# Margin comments on the conductance of a comb under a deep electrolyte

**What is claimed.** Infinitely many, infinitely long fingers of width $w$ and zero thickness lie on an insulating plane $y=0$, with gaps $g$ and pitch $p=w+g$. A medium of uniform ohmic conductivity $s$ fills $y>0$. The fingers are held alternately at $\pm V/2$, with no voltage drop across the metal–medium interface. The steady potential $\phi$ obeys Laplace's equation, and we require finite dissipation per gap and unit length. The conductance per gap and unit finger length is then

$$G=\frac{s}{2}\,\frac{K(k')}{K(k)},\qquad k=\sin\theta_0,\quad k'=\cos\theta_0,\quad \theta_0=\frac{\pi g}{2p}. \tag{1}$$

Here $K(k)=\int_0^{\pi/2}(1-k^2\sin^2u)^{-1/2}\,du$ takes the modulus $k$ as its argument, not the parameter $k^2$.

**One cell is enough.** The centre plane of each finger is a mirror plane, so no current crosses it. The comb therefore splits into parallel cells, each holding one gap and two half fingers. Take the cell $|x|\le p/2$, with the gap at $|x|<g/2$ and the positive finger on the left. The field $\mathbf E=-\nabla\phi$ needs $E_y=0$ on the gap, and $E_x=0$ on the fingers and side walls.

**One basis function is enough.** Put $\zeta=\theta+i\eta=\pi(x+iy)/p$. The model has a single amplitude $A>0$:

$$E_x-iE_y=\frac{A}{\sqrt{k^2-\sin^2\zeta}}, \tag{2}$$

with the principal root. Inside the cell $\operatorname{Im}\sin\zeta=\cos\theta\sinh\eta>0$, so the radicand avoids zero and the negative real axis. Thus (2) is analytic, and the Cauchy–Riemann equations make the field free of curl and divergence. On the boundary the radicand is real:

| Boundary | Radicand | Consequence |
|---|---|---|
| Gap | $k^2-\sin^2\theta>0$ | $E_y=0$ |
| Half fingers | $k^2-\sin^2\theta<0$ | $E_x=0$ |
| Side walls | $k^2-\cosh^2\eta<0$ | $E_x=0$ |

The sign must change at the finger edges $\theta=\pm\theta_0$, which fixes $k=\sin\theta_0$. The field decays as $e^{-\pi y/p}$ far above the comb and varies as $r^{-1/2}$ at a small distance $r$ from an edge, so the dissipation is finite.

**Where the two elliptic integrals come from.** The voltage is the integral of $E_x$ across the gap. With $\sin\theta=k\sin u$,

$$V=\frac{2}{\pi}\,Ap\int_0^{\theta_0}\frac{d\theta}{\sqrt{k^2-\sin^2\theta}}=\frac{2}{\pi}\,Ap\,K(k). \tag{3}$$

The current per unit length is the integral of $s|E_y|$ over a half finger. With $\cos\theta=k'\sin u$,

$$I=\frac{sAp}{\pi}\int_{\theta_0}^{\pi/2}\frac{d\theta}{\sqrt{\sin^2\theta-k^2}}=\frac{sAp}{\pi}K(k'). \tag{4}$$

The ratio $I/V$ is (1), for any $w$ and $g$. The factor of one half arises because the voltage spans two half gaps while the current leaves one half finger. A whole finger feeds two cells and carries twice the current $GV$.

**Why a second basis function adds nothing.** The dissipation per cell and unit length is $P[\phi]=s\int|\nabla\phi|^2\,dx\,dy=GV^2$. Add any function $\psi$ that vanishes on the fingers and has finite $P[\psi]$. Green's identity removes the cross term, because on each boundary either $\psi$ or the normal field vanishes, and the field decays exponentially with height. Hence

$$P[\phi+\psi]=P[\phi]+P[\psi].$$

Minimising the dissipation gives every further function zero weight, and the solution is unique.

**A different single function gives an upper bound.** Try a uniform field $V/g$ along the gap, with $E_x=0$ on the fingers. Write $E_x-iE_y=\sum_m a_me^{im\zeta}$ over odd positive $m$. Fourier analysis at $y=0$ gives $a_m=\frac{4}{\pi m}\,\frac{V}{g}\sin(m\theta_0)$. The modes are orthogonal across the cell, so $P=(sp^2/2\pi)\sum_m a_m^2/m$, and

$$G_{\rm u}=\frac{P}{V^2}=\frac{2}{\pi}\,\frac{s}{\theta_0^2}\sum_{m\ \rm odd}\frac{\sin^2m\theta_0}{m^3}>G.$$

**The numbers.** For lines of 300 µm and gaps of 100 µm, $\theta_0=\pi/8$, $K(k)$ = 1.6336 and $K(k')$ = 2.4001. Then $G/s$ = 0.7346, while the uniform trial field gives 0.7722, which is 5.1% higher.

Model the thick ionic gel by an assumed conductivity of 0.1 S/m. The model's conductance is $G$ = 0.0735 S/m. A section of the infinite comb with 20 gaps and length 10 mm has a resistance of 68.1 Ω and passes 1.47 mA at 0.1 V. The field at the gap centre is $A/k$ = 628 V/m, compared with the gap average $V/g$ = 1000 V/m.

**The model beside the general statement.** Numerical integration of (3) and (4) in $\theta$ reproduces (1):

| $w$ (µm) | $g$ (µm) | $k$ | $I/(sV)$, integrated | $G/s$ from (1) |
|---|---|---|---|---|
| 300 | 100 | 0.3827 | 0.73461 | 0.73461 |
| 200 | 200 | 0.7071 | 0.50000 | 0.50000 |
| 100 | 300 | 0.9239 | 0.34032 | 0.34032 |

Exchanging $w$ and $g$ exchanges $k$ and $k'$. Therefore $G(w,g)\,G(g,w)=s^2/4$, and equal lines and gaps give $G=s/2$. Since $k$ depends on the ratio $g/p$, shrinking lines and gaps together leaves $G$ unchanged.

How strongly does the conductance depend on the one ratio that remains? The plot shows $G/s$ from (1) against $g/p$, falling from 0.7346 for the worked comb at $g/p$ = 0.25 through 1/2 at equal lines and gaps to 0.3403 when $w$ and $g$ are exchanged. The uniform trial result $G_{\rm u}/s$ lies above it throughout, staying close for narrow gaps but overestimating badly as the fingers become thin.

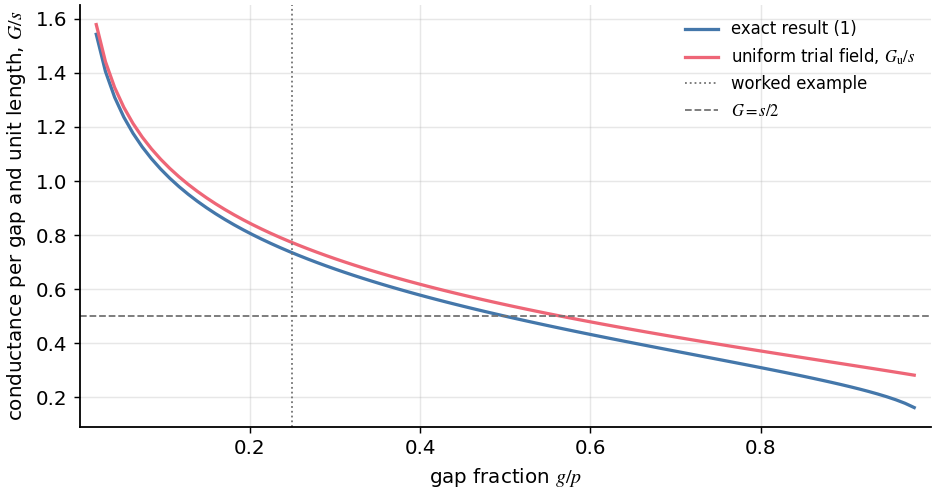

**How deep the current runs.** The whole cell current crosses the plane $x=0$, where (2) gives $E_x=A/\sqrt{k^2+\sinh^2\eta}$. The fraction crossing above height $H$ is

$$f(H)=\frac{1}{K(k')}\int_{\pi H/p}^{\infty}\frac{d\eta}{\sqrt{k^2+\sinh^2\eta}}.$$

For this comb, 3.6% of the current passes above one pitch (400 µm) and 0.16% above two. At large $H$ the fraction falls as $e^{-\pi H/p}$, so the pitch sets the decay length, $p/\pi$ = 127 µm.